\section*{Optimal voltage step in capacitance--voltage doping inversion}

\subsection*{1. Premises and conventions}

A mercury probe forms a rectifying contact of area $A$ on an $n$-type silicon epitaxial layer. Depth $x$ is counted from the contact into the layer. $V$ is the reverse bias, positive when it widens the depletion region. Primes on $g$ denote derivatives with respect to $V$.

\begin{itemize}
\item[(P1)] The problem is one-dimensional. The donors, of density $N(x)>0$, are fully ionised and immobile. $N$ is continuous, and twice continuously differentiable at the depths scanned. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is constant.
\item[(P2)] Depletion approximation: there are no mobile carriers for $0<x<W$, and the layer is neutral and field-free for $x>W$. The depletion edge $W$ follows the bias quasi-statically.
\item[(P3)] The potential drop across the depletion region is $\psi=V+V_{\mathrm{bi}}>0$ with a constant built-in potential $V_{\mathrm{bi}}$.
\item[(P4)] The quantity $g(V)=1/C^2$ is read as $\tilde g(V)$ at exactly known biases. On the working interval $I=[V_0-H,\,V_0+H]$,
\begin{equation}
|\tilde g-g|\le\delta,\qquad |g'''|\le M,\qquad \delta>0,\; M>0 .
\end{equation}
\end{itemize}

Sought: the step $h$, with $0<h\le H$, that gives the smallest guaranteed error of the slope $g'(V_0)$ from two readings at $V_0\pm h$, and the doping that follows from this slope.

\subsection*{2. From charge to capacitance}

Poisson's equation for the electrostatic potential $\phi$ is $\phi''(x)=-qN(x)/\varepsilon$, where primes on $\phi$ are derivatives in $x$. The field vanishes at $x=W$, so one integration from $x$ to $W$ gives
\begin{equation}
\phi'(x)=\frac{q}{\varepsilon}\int_x^W N(y)\,dy .
\end{equation}
Integrate again from $0$ to $W$ and exchange the order of integration. For fixed $y$, the variable $x$ runs from $0$ to $y$ and contributes a factor $y$:
\begin{equation}
V+V_{\mathrm{bi}}=\frac{q}{\varepsilon}\int_0^W y\,N(y)\,dy .
\end{equation}
Differentiation with respect to the upper limit yields
\begin{equation}
\frac{dV}{dW}=\frac{q\,W N(W)}{\varepsilon}>0 .
\end{equation}
Hence $W(V)$ exists as an inverse function. The right-hand side is twice continuously differentiable in $W$ at the depths scanned, so $V(W)$ and its inverse are three times continuously differentiable there.

The depletion charge is $Q=qA\int_0^W N\,dx$. The differential capacitance is therefore
\begin{equation}
C=\frac{dQ}{dV}=qAN(W)\,\frac{dW}{dV}=\frac{\varepsilon A}{W}.
\end{equation}
The doping has cancelled: $C$ measures the depth of the edge.

\subsection*{3. From slope to doping}

With $C=\varepsilon A/W$,
\begin{equation}
g=\frac{1}{C^2}=\frac{W^2}{\varepsilon^2A^2},\qquad
g'=\frac{2W}{\varepsilon^2A^2}\,\frac{dW}{dV}
=\frac{2}{q\varepsilon A^2N(W)} .
\end{equation}
Define $K=2/(q\varepsilon A^2)$. Then
\begin{equation}
N(W)=\frac{K}{g'(V)}=\frac{2}{q\varepsilon A^2\,|g'(V)|},\qquad W=\frac{\varepsilon A}{C}.
\end{equation}
In the present convention $g'>0$. If the bias is counted with the opposite sign, $g'$ changes sign and $|g'|$ does not. The form with the modulus therefore holds in both conventions.

By Section 2, $g$ is three times continuously differentiable on $I$. This is the smoothness that the next step uses.

\subsection*{4. The two errors of the central difference}

The slope is estimated by
\begin{equation}
D(h)=\frac{\tilde g(V_0+h)-\tilde g(V_0-h)}{2h}.
\end{equation}
Let $D_0(h)$ be the same quotient with the true $g$. Then
\begin{equation}
D-g'(V_0)=\bigl[D-D_0\bigr]+\bigl[D_0-g'(V_0)\bigr].
\end{equation}

\textbf{Reading error.} Each reading is off by at most $\delta$, so the numerator is off by at most $2\delta$:
\begin{equation}
|D-D_0|\le\frac{2\delta}{2h}=\frac{\delta}{h}.
\end{equation}

\textbf{Truncation error.} Taylor's theorem with the Lagrange remainder gives points $\xi_\pm$ between $V_0$ and $V_0\pm h$ with
\begin{equation}
g(V_0\pm h)=g(V_0)\pm h\,g'(V_0)+\frac{h^2}{2}g''(V_0)\pm\frac{h^3}{6}g'''(\xi_\pm).
\end{equation}
On subtraction the even terms cancel. Division by $2h$ leaves
\begin{equation}
D_0-g'(V_0)=\frac{h^2}{12}\bigl[g'''(\xi_+)+g'''(\xi_-)\bigr],
\qquad |D_0-g'(V_0)|\le\frac{Mh^2}{6}.
\end{equation}

The triangle inequality combines the two:
\begin{equation}
|D(h)-g'(V_0)|\le B(h),\qquad B(h)=\frac{\delta}{h}+\frac{Mh^2}{6}.
\end{equation}

\subsection*{5. The bound is attained}

Take the cubic $g=b+a(V-V_0)+M(V-V_0)^3/6$ with $a>0$ and $b$ large enough that $g>0$ on $I$. Its third derivative is $M$, and its slope at $V_0$ is $a$. Let the reading at $V_0+h$ be too high by $\delta$ and the reading at $V_0-h$ too low by $\delta$. Then
\begin{equation}
D(h)-a=\frac{2ah+Mh^3/3+2\delta}{2h}-a=\frac{\delta}{h}+\frac{Mh^2}{6}=B(h).
\end{equation}
So $B(h)$ is the largest error in the class of functions and readings that satisfy (P4). Minimising $B$ minimises the worst case itself, and no smaller bound follows from $\delta$ and $M$ alone.

\subsection*{6. The optimal step}

The derivative of the bound is
\begin{equation}
B'(h)=-\frac{\delta}{h^2}+\frac{Mh}{3}=\frac{M}{3h^2}\left(h^3-\frac{3\delta}{M}\right).
\end{equation}
It is negative below, and positive above, the step
\begin{equation}
h_*=\left(\frac{3\delta}{M}\right)^{1/3}.
\end{equation}
Thus $h_*$ is the unique minimum on $h>0$. To find the minimal value, insert $Mh_*^3=3\delta$:
\begin{equation}
B(h_*)=\frac{\delta}{h_*}+\frac{Mh_*^3}{6h_*}=\frac{\delta}{h_*}+\frac{\delta}{2h_*}=\frac{3\delta}{2h_*}.
\end{equation}
At the optimum the reading error takes two thirds of the bound and the truncation error one third. Elimination of $h_*$ gives
\begin{equation}
B_*=B(h_*)=\frac{3\delta}{2}\left(\frac{M}{3\delta}\right)^{1/3}
=\left(\frac{27}{8}\cdot\frac{M\delta^2}{3}\right)^{1/3}
=\frac12\left(9M\delta^2\right)^{1/3}.
\end{equation}

\textbf{Check without calculus.} Put $\delta=Mh_*^3/3$ in $B(h)$, and use $B_*=Mh_*^2/2$:
\begin{equation}
B(h)-B_*=\frac{M}{6h}\left(h^3-3h_*^2h+2h_*^3\right)=\frac{M}{6h}(h-h_*)^2(h+2h_*)\ge0 .
\end{equation}
Equality holds at $h=h_*$ and nowhere else on $h>0$.

\textbf{Cost of a wrong step.} With $t=h/h_*$,
\begin{equation}
\frac{B(h)}{B_*}=\frac13\left(\frac2t+t^2\right).
\end{equation}
Half the optimal step raises the bound by the factor $17/12$, twice the optimal step by $5/3$.

\textbf{Restricted interval.} $\delta$ and $M$ are guaranteed on $I$, so $h\le H$ is required. If $h_*\le H$, the optimum is $h_*$. If $h_*>H$, then $B'<0$ on $(0,H]$ and the best admissible step is $H$, with the bound $B(H)$.

\subsection*{7. Error of the doping}

The estimate is $\hat N=K/D$, with $D>0$. Since $N=K/g'(V_0)$,
\begin{equation}
\frac{\hat N-N}{N}=\frac{g'(V_0)-D}{D},\qquad
\left|\frac{\hat N-N}{N}\right|\le\frac{B(h)}{D(h)} .
\end{equation}
For given readings at a given step, the right-hand side contains no unknown slope. $K$ is taken as known here.

The finite step also averages in depth. For error-free readings the fundamental theorem of calculus gives
\begin{equation}
D_0=\frac1{2h}\int_{V_0-h}^{V_0+h}g'(V)\,dV
=\frac{K}{2h}\int_{V_0-h}^{V_0+h}\frac{dV}{N(W(V))}.
\end{equation}
Hence $K/D_0$ is the harmonic mean of the doping over the bias window. It lies between the smallest and the largest doping found between the depths $W(V_0-h)$ and $W(V_0+h)$.

\subsection*{8. From capacitance error to $\delta$}

Let the meter return $\tilde C=C(1+e)$ with $|e|\le r<1$. Then $\tilde g=g/(1+e)^2$. The deviation is largest in modulus at $e=-r$, because $(1-r)^{-2}+(1+r)^{-2}\ge2$ by convexity of $z^{-2}$ on $z>0$. As $g$ increases with $V$, a valid constant on $I$ is
\begin{equation}
\delta=\rho\,g(V_0+H),\qquad \rho=\frac1{(1-r)^2}-1 .
\end{equation}

\subsection*{9. A model profile with explicit $M$}

Let the doping rise towards the substrate as $N(x)=N_0(1+x^2/L^2)$. The potential integral of Section 2 becomes
\begin{equation}
V+V_{\mathrm{bi}}=\psi_L\left(\frac{W^2}{L^2}+\frac{W^4}{2L^4}\right),\qquad
\psi_L=\frac{qN_0L^2}{2\varepsilon}.
\end{equation}
This is a quadratic equation for $W^2/L^2$. Its positive root is
\begin{equation}
\frac{W^2}{L^2}=s-1,\qquad s(V)=\sqrt{1+\frac{2(V+V_{\mathrm{bi}})}{\psi_L}} .
\end{equation}
Therefore $N(W)=N_0s$ and $g=G(s-1)$ with $G=L^2/(\varepsilon A)^2$. From $s'=1/(\psi_Ls)$, repeated differentiation gives
\begin{equation}
g'=\frac{G}{\psi_L s},\qquad g''=-\frac{G}{\psi_L^2s^3},\qquad g'''=\frac{3G}{\psi_L^3s^5}.
\end{equation}
$g'''$ is positive and falls with $V$, so its maximum on $I$ lies at the lower end. With $s_a=s(V_0-H)$ and $s_b=s(V_0+H)$,
\begin{equation}
M=\frac{3G}{\psi_L^3s_a^5},\qquad \delta=\rho G(s_b-1),\qquad
h_*=\psi_L\left[\rho\,s_a^5(s_b-1)\right]^{1/3}.
\end{equation}
$G$ cancels in $h_*$, and with it the contact area.

\subsection*{10. Numerical illustration}

\textbf{Inputs.} The contact diameter is 0.8 mm, the temperature 300 K, the central reverse bias $V_0$ is 5 V and the half-width $H$ is 2 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The layer is a model with assumed parameters: $N_0$ is 10¹⁵ cm$^{-3}$, $L$ is 2 $\mu$m and $V_{\mathrm{bi}}$ is 0.6 V. The assumed relative capacitance error $r$ is 0.1 \%. The results below are those of this model layer.

\textbf{Constants.} The potential scale $\psi_L$ is 3.09 V. The error constant $\delta$ is 4.23 nF$^{-2}$, and $M$ is 7.40 nF$^{-2}$V$^{-3}$. The true slope $g'(V_0)$ is 222 nF$^{-2}$V$^{-1}$.

\textbf{Optimum.} The step $h_*$ is 1.197 V, which is below $H$ and hence admissible. The minimal bound $B_*$ is 5.30 nF$^{-2}$V$^{-1}$. The table gives the two error terms and their sum, relative to $g'(V_0)$.

The minimisation of $B(h)$ in Section 6 is plotted for the model layer, with $\delta$ fixed at 4.23 nF$^{-2}$ and $M$ at 7.40 nF$^{-2}$V$^{-3}$; the curves are the two error terms and their sum, relative to $g'(V_0)$, for steps up to $H$. The sum is lowest at $h_*$, to the left of the step at which the two terms are equal. It rises steeply towards small steps, where the reading error dominates, and more gently towards $H$, where truncation takes over.

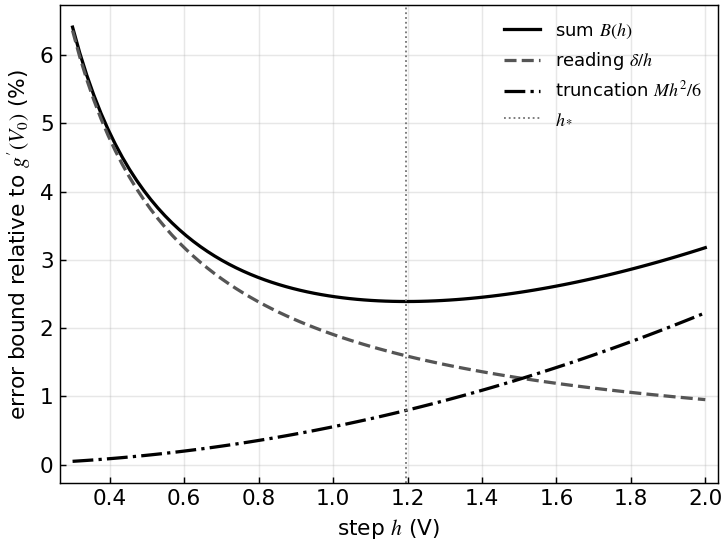

\begin{center}
\begin{tabular}{ccccc}
$h/h_*$ & $h$ (V) & reading (\%) & truncation (\%) & sum (\%)\\
\hline
$1/4$ & 0.299 & 6.37 & 0.0498 & 6.42\\
$1/2$ & 0.598 & 3.19 & 0.199 & 3.39\\
$1$ & 1.20 & 1.59 & 0.797 & 2.39\\
$3/2$ & 1.80 & 1.06 & 1.79 & 2.85
\end{tabular}
\end{center}

\textbf{Inversion of simulated readings.} At $V_0+h_*$ the model capacitance is lowered by the fraction $r$, and at $V_0-h_*$ it is raised by $r$. Both changes increase $D$, as does the truncation error, since $g'''>0$. The readings are 22.616 pF at the higher bias and 26.580 pF at the lower. They give a slope $D$ of 225 nF$^{-2}$V$^{-1}$ and a doping $\hat N$ of 2.12 × 10¹⁵ cm$^{-3}$. The model doping at the central depth of 2.14 $\mu$m is 2.15 × 10¹⁵ cm$^{-3}$. The relative error is 1.60 \%, within the guaranteed $B_*/D$ of 2.35 \%. The two readings span the depths from 1.96 $\mu$m to 2.30 $\mu$m.